\section*{Athermal Mach--Zehnder filters with two waveguide cross-sections}

A Mach--Zehnder filter has two arms of lengths $L_1$ and $L_2$. Each arm carries one guided mode, with effective index $n_i(\nu,T)$ at frequency $\nu$ and temperature $T$. Two conventions hold throughout:
\begin{itemize}
\item $a_i=(\partial n_i/\partial T)_\nu$ is the thermo-optic coefficient of the \emph{mode}, taken at fixed frequency.
\item $g_i=n_i+\nu\,(\partial n_i/\partial\nu)_T$ is the group index of the mode.
\end{itemize}
The arms are lossless, both are at the same temperature, and all phase difference arises along $L_1$ and $L_2$. Cover each solution until you have answered its \emph{Predict} question.

\section*{Problem 1. Where are the fringes, and how far apart?}

A symmetric lossless Y-junction splits the light equally, and an identical one recombines it. Find the transmission and the frequency spacing of its maxima.

\textbf{Predict.} Will the spacing contain $n_i$ or $g_i$?

\subsection*{Solution}

Arm $i$ adds the phase $\phi_i=2\pi\nu n_iL_i/c$. Each junction contributes an amplitude factor $1/\sqrt2$ per arm, so the transmission is
\begin{equation}
\left|\tfrac12\left(e^{i\phi_1}+e^{i\phi_2}\right)\right|^2=\cos^2\frac{\phi_1-\phi_2}{2}.
\end{equation}
Define the fringe order as the phase difference divided by $2\pi$:
\begin{equation}
m=\frac{\nu}{c}\,(n_1L_1-n_2L_2).
\label{eq:order}
\end{equation}
Maxima lie at integer $m$, which may be negative. The transmission is $\cos^2(\pi m)$, so a fixed $m$ marks a point of fixed transmission on the fringe pattern.

Because $n_i$ depends on frequency, the product rule turns each $n_i$ into $g_i$:
\begin{equation}
\left(\frac{\partial m}{\partial\nu}\right)_T=\frac{G}{c},\qquad G=g_1L_1-g_2L_2.
\label{eq:G}
\end{equation}
Neighbouring maxima differ by one in $m$. If the $g_i$ are constant across that interval and $G\neq0$, the free spectral range is
\begin{equation}
\Delta\nu=\frac{c}{|G|}.
\label{eq:fsr}
\end{equation}
The group indices set the spacing.

\section*{Problem 2. How does a fringe move with temperature?}

Hold the lengths fixed for now. Find $d\nu/dT$ for a fringe, and the condition that makes it zero.

\textbf{Predict.} If both arms have the same cross-section, can a clever choice of $L_1-L_2$ stop the drift?

\subsection*{Solution}

Following a fringe means keeping $m$ constant while $\nu$ and $T$ both change:
\begin{equation}
0=\frac{dm}{dT}=\frac{G}{c}\frac{d\nu}{dT}+\frac{\nu}{c}\,(a_1L_1-a_2L_2).
\end{equation}
Solving for the drift gives
\begin{equation}
\frac{d\nu}{dT}=-\nu\,\frac{a_1L_1-a_2L_2}{g_1L_1-g_2L_2}.
\label{eq:drift}
\end{equation}
For identical cross-sections and $L_1\neq L_2$, the factor $L_1-L_2$ cancels and the drift is $-\nu a/g$. No nonzero length difference stops it when $a\neq0$; equal arms have $m=0$ at every frequency and so give no fringes.

With two cross-sections and $G\neq0$, the fringe is stationary to first order in temperature when
\begin{equation}
L_1a_1=L_2a_2.
\label{eq:athermal}
\end{equation}
The coefficients are those at the operating frequency and temperature.

\section*{Problem 3. Can the filter be athermal and still filter?}

Impose \eqref{eq:athermal} with $a_1,a_2>0$. Find the lengths that give a chosen free spectral range $\Delta\nu$.

\textbf{Predict.} Is it enough that $a_1$ and $a_2$ differ?

\subsection*{Solution}

Insert $L_2=L_1a_1/a_2$ into $G$:
\begin{equation}
G=L_1a_1\left(\frac{g_1}{a_1}-\frac{g_2}{a_2}\right).
\label{eq:ratio}
\end{equation}
Different thermo-optic coefficients are not enough. If $g_1/a_1=g_2/a_2$, then $G=0$ for every length: the order no longer changes with frequency to first order, and no finite spacing follows from \eqref{eq:fsr}. The two guides must differ in the \emph{ratio} of group index to thermo-optic coefficient. When they do,
\begin{equation}
L_1=\frac{c}{\Delta\nu\,a_1\,\left|g_1/a_1-g_2/a_2\right|},\qquad L_2=\frac{a_1}{a_2}L_1.
\label{eq:lengths}
\end{equation}

\section*{Problem 4. What if the chip expands?}

Let both arms follow the substrate, so that $dL_i/dT=\alpha L_i$ with a common expansion coefficient $\alpha$. Correct the athermal condition.

\textbf{Predict.} Both arms stretch by the same fraction. Does the stretch drop out?

\subsection*{Solution}

It multiplies the whole optical path difference, so in general it does not. At fixed frequency, each optical path obeys
\begin{equation}
\frac{d(n_iL_i)}{dT}=b_iL_i,\qquad b_i=a_i+\alpha n_i.
\label{eq:b}
\end{equation}
The argument of Problem 2 now gives
\begin{equation}
\frac{d\nu}{dT}=-\nu\,\frac{b_1L_1-b_2L_2}{g_1L_1-g_2L_2},
\label{eq:fulldrift}
\end{equation}
and the stationary condition becomes $L_1b_1=L_2b_2$. For positive $b_i$, the lengths follow from \eqref{eq:lengths} with $b_i$ in place of $a_i$.

A filter designed with \eqref{eq:athermal} instead keeps the residual drift
\begin{equation}
\left.\frac{d\nu}{dT}\right|_{\mathrm{res}}=-\nu\alpha\,\frac{n_1L_1-n_2L_2}{g_1L_1-g_2L_2}.
\label{eq:res}
\end{equation}
For $\alpha\neq0$ it vanishes if and only if $n_1L_1=n_2L_2$, which is the fringe of order zero.

\section*{Problem 5. A silicon strip paired with a subwavelength grating}

Arm 1 is a silicon strip. Arm 2 is a subwavelength grating: a silicon guide segmented with period $\Lambda=250$ nm. Both sit on a silicon substrate. Design a filter with $\Delta\nu=400$ GHz at a vacuum wavelength of 1550 nm and a temperature of 293 K.

The mode parameters below are assumed values of a model, so the resulting design is the model's.

\begin{center}
\begin{tabular}{lccc}
Arm & $n_i$ & $g_i$ & $a_i$ (ppm/K)\\ \hline
1, strip & 2.4 & 4.2 & 190\\
2, grating & 1.8 & 3.0 & 90
\end{tabular}
\end{center}

For the substrate, take the linear expansion of silicon, $\alpha=2.6$ ppm/K at 293 K (compiled value, Kaye and Laby Online (NPL)).

\textbf{Predict.} Which arm must be longer?

\subsection*{Solution}

\textbf{Step 1: is the grating subwavelength?} Its Bloch wave number is $2\pi n_2/\lambda$, where $\lambda$ is the vacuum wavelength. This stays below the first Bragg point $\pi/\Lambda$ if $\Lambda<\lambda/(2n_2)=431$ nm. The chosen period satisfies this. Over a whole number of periods, the Bloch phase is $2\pi\nu n_2L_2/c$, as Problem 1 requires.

\textbf{Step 2: are the guides different enough?} Equation \eqref{eq:b} gives $b_1=196$ ppm/K and $b_2=94.7$ ppm/K. The ratio $g_2/b_2$ is 1.48 times $g_1/b_1$, so a finite free spectral range is available.

\textbf{Step 3: find the lengths.} The athermal condition requires
\begin{equation}
\frac{L_2}{L_1}=\frac{b_1}{b_2}=2.073.
\end{equation}
The grating arm is longer, because its optical path changes less per unit length. Equation \eqref{eq:lengths}, with $b_i$ for $a_i$, gives $L_1=371.40$ $\mu$m and $L_2=769.78$ $\mu$m.

\textbf{Pause.} The grating needs a whole number of periods. Which quantity should absorb the rounding: the athermal condition or the free spectral range?

Let the free spectral range absorb it. Round arm 2 to 3079 periods, then set $L_1=L_2b_2/b_1$. The final lengths are
\begin{equation}
L_1=371.38\ \mu\mathrm{m},\qquad L_2=769.75\ \mu\mathrm{m}.
\end{equation}
The first-order drift remains zero, and the free spectral range is 400.02 GHz.

The length ratio $L_2/L_1$ is varied in the plot of the fringe drift, with the vacuum wavelength held at 1550 nm and the mode parameters at their tabulated values. With substrate expansion the drift crosses zero at $L_2/L_1=b_1/b_2=2.073$. Without expansion the crossing lies at $a_1/a_2=2.111$, where the drift with expansion is already negative.

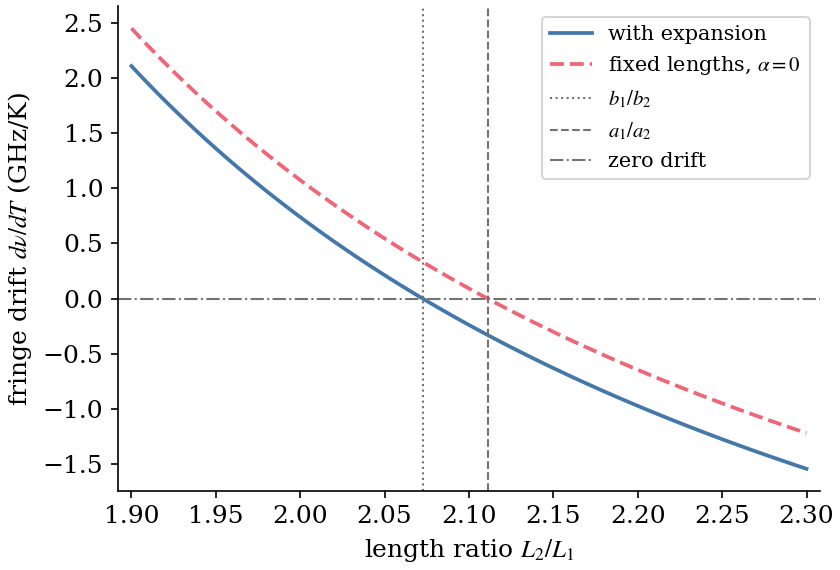

\textbf{Step 4: what has the second cross-section gained?} Compare three designs made from the same model parameters:
\begin{itemize}
\item Two strip arms of unequal length drift by $-\nu b_1/g_1=-9.04$ GHz/K.
\item A strip and a grating balanced with $a_i$ alone drift by −0.330 GHz/K, from \eqref{eq:res}.
\item A strip and a grating balanced with $b_i$ have zero first-order drift.
\end{itemize}

\textbf{Step 5: how well must the coefficients be known?} Suppose the true $a_2$ exceeds its design value by an assumed 1 ppm/K. Predict whether the fringe moves up or down in frequency on heating.

The numerator of \eqref{eq:fulldrift} becomes $-L_2\,\delta a_2$, so
\begin{equation}
\frac{d\nu}{dT}=\frac{\nu L_2\,\delta a_2}{g_1L_1-g_2L_2}=-0.199\ \mathrm{GHz/K}.
\end{equation}
Here $g_2L_2>g_1L_1$, so the fringe moves down. The athermal design cancels two large thermal path changes, and an error in either coefficient enters multiplied by the full length of its arm.